## Closing a gap at read voltage: the missing back-hop

**Student:** This attempt is **wrong**, but I cannot see where. In my model Pt/SrTiO₃ cell, a gap $g$ depleted of oxygen vacancies separates the Pt from a conducting filament. The temperature $T$ is fixed. A constant voltage $V$ drops linearly across the gap, and $V>0$ drives vacancies of charge $ze$ towards the Pt.

Each hop moves the filament tip by $d$, over a midway barrier $E_a$ between sites of equal energy at zero bias. The field lowers this barrier by $zeVd/(2g)$. I assume deterministic drift with Arrhenius rates, of attempt frequency $\nu$, down to $g=0$. With

$$w=d\nu\,e^{-E_a/k_BT},\qquad b=\frac{zed}{2k_BT},$$

I write

$$\frac{dg}{dt}=-w\,e^{bV/g}.\qquad\text{(1, wrong)}$$

Putting $u=bV/g_0$ and $s=g_0/g$, closure from $g_0$ takes

$$t_f=\frac{g_0}{w}\int_1^\infty\frac{e^{-us}}{s^2}\,ds=\frac{g_0}{w}E_2(u),\qquad\text{(2, wrong)}$$

where $E_2$ is the exponential integral.

**Lecturer:** Set $V=0$. Since $E_2(0)=1$, your gap closes in the finite time $g_0/w$ with nothing driving it. That is the symptom.

**Student:** But thermal hops do happen at zero bias!

**Lecturer:** Equally often in both directions. The faulty line is (1). The field raises the backward barrier by as much as it lowers the forward one, so

$$\frac{dg}{dt}=-w\left(e^{bV/g}-e^{-bV/g}\right)=-2w\sinh\frac{bV}{g}.$$

For $V>0$, expand $1/(2\sinh x)=\sum_{k\ge0}e^{-(2k+1)x}$:

$$t=\frac{g_0}{w}\int_1^\infty\frac{ds}{2s^2\sinh us}=\frac{g_0}{w}\sum_{k=0}^\infty E_2\big((2k+1)u\big).$$

You kept the first term. As $u\to0$, replacing $\sinh us$ by $us$ gives

$$t\simeq\frac{g_0}{4wu}=\frac{g_0^2}{4wbV},$$

which diverges at zero bias, as it must.

**Student:** Yet the field grows as the gap closes. Surely back-hops soon stop mattering?

**Lecturer:** By then most of the time has passed. Halving $g$ at least doubles the speed, because $\sinh 2x\ge2\sinh x$. The stretch from $g_0/2$ to zero is a half-scale copy of the whole path, so it takes at most $t/4$. At least three quarters of the time goes into the first half of the distance, where the field is weakest.

**Student:** Then is (2) useless?

**Lecturer:** No. The integrands differ by the factor $1/(1-e^{-2us})$, with $s\ge1$, so

$$1<\frac{t}{t_f}<\frac{1}{1-e^{-2u}}.$$

For $u\gg1$ your result is recovered. Integration by parts gives $E_2(u)=e^{-u}[u^{-1}-2u^{-2}+O(u^{-3})]$, and to that order

$$t\simeq\frac{g_0\,e^{-u}}{w(u+2)}.$$

**Student:** How large is my error in this cell?

**Lecturer:** Take $d=a/2$, the spacing of oxygen-containing planes along a cube axis, with the compiled SrTiO₃ lattice constant $a$ = 3.905 Å (Zhang 2017). Assume $z$ = 2, $E_a$ = 1.0 eV, $\nu$ = 1 × 10¹³ s⁻¹ and $g_0$ = 5 nm. At 300 K the model has $b$ = 7.55 nm/V and $w$ = 3.10 × 10⁻⁵ nm/s.

| $V$ (V) | $u$ | Wrong $t_f$ (s) | Mended $t$ (s) | $t/t_f$ |
|---|---|---|---|---|
| 0.02 (read) | 0.0302 | 1.42 × 10⁵ | 1.33 × 10⁶ | 9.38 |
| 0.1 (read) | 0.151 | 1.03 × 10⁵ | 2.61 × 10⁵ | 2.53 |
| 3 (set) | 4.53 | 277 | 277 | 1.00005 |

Your set time survives, but you underestimate the time to close the gap under read bias by a factor of 2.53 at 0.1 V and 9.38 at 0.02 V. These factors depend on $u$ alone, so adjusting $E_a$ or $\nu$ cannot remove them.

The voltage $V$ runs from below read bias to above set bias in this plot of both closure times, with $g_0$ = 5 nm and $T$ = 300 K fixed. Above $u=1$, at $V$ = 0.66 V, the two curves merge. Towards zero bias your $t_f$ levels off at $g_0/w$ = 1.61 × 10⁵ s, while the mended $t$ keeps growing along $g_0^2/(4wbV)$.

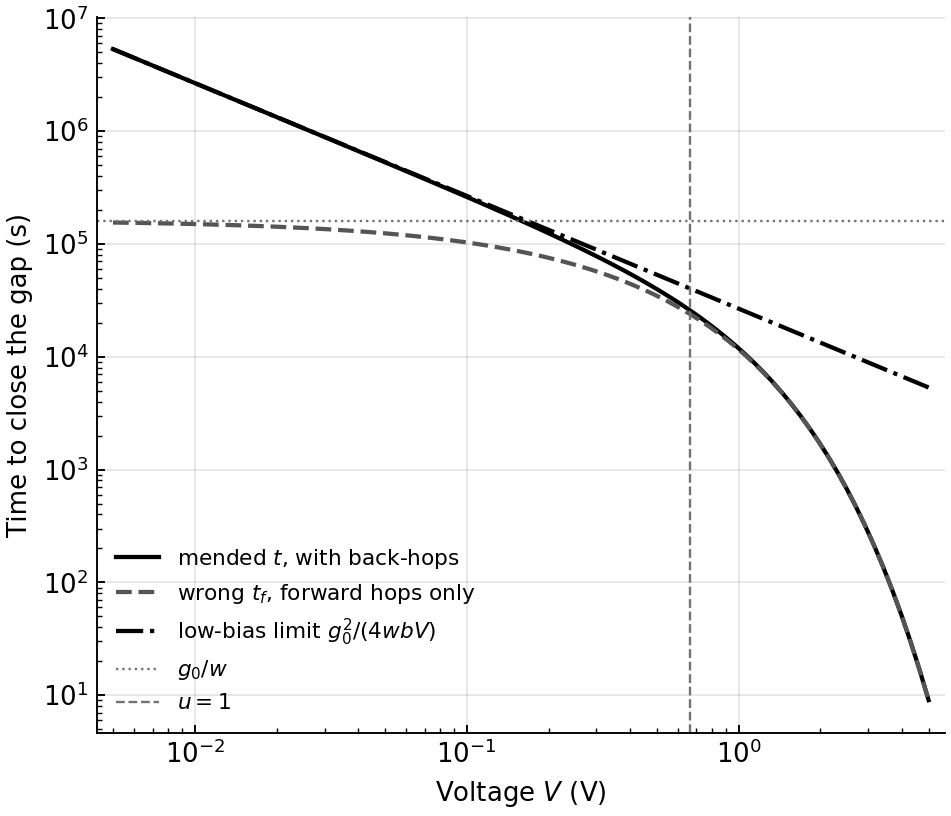

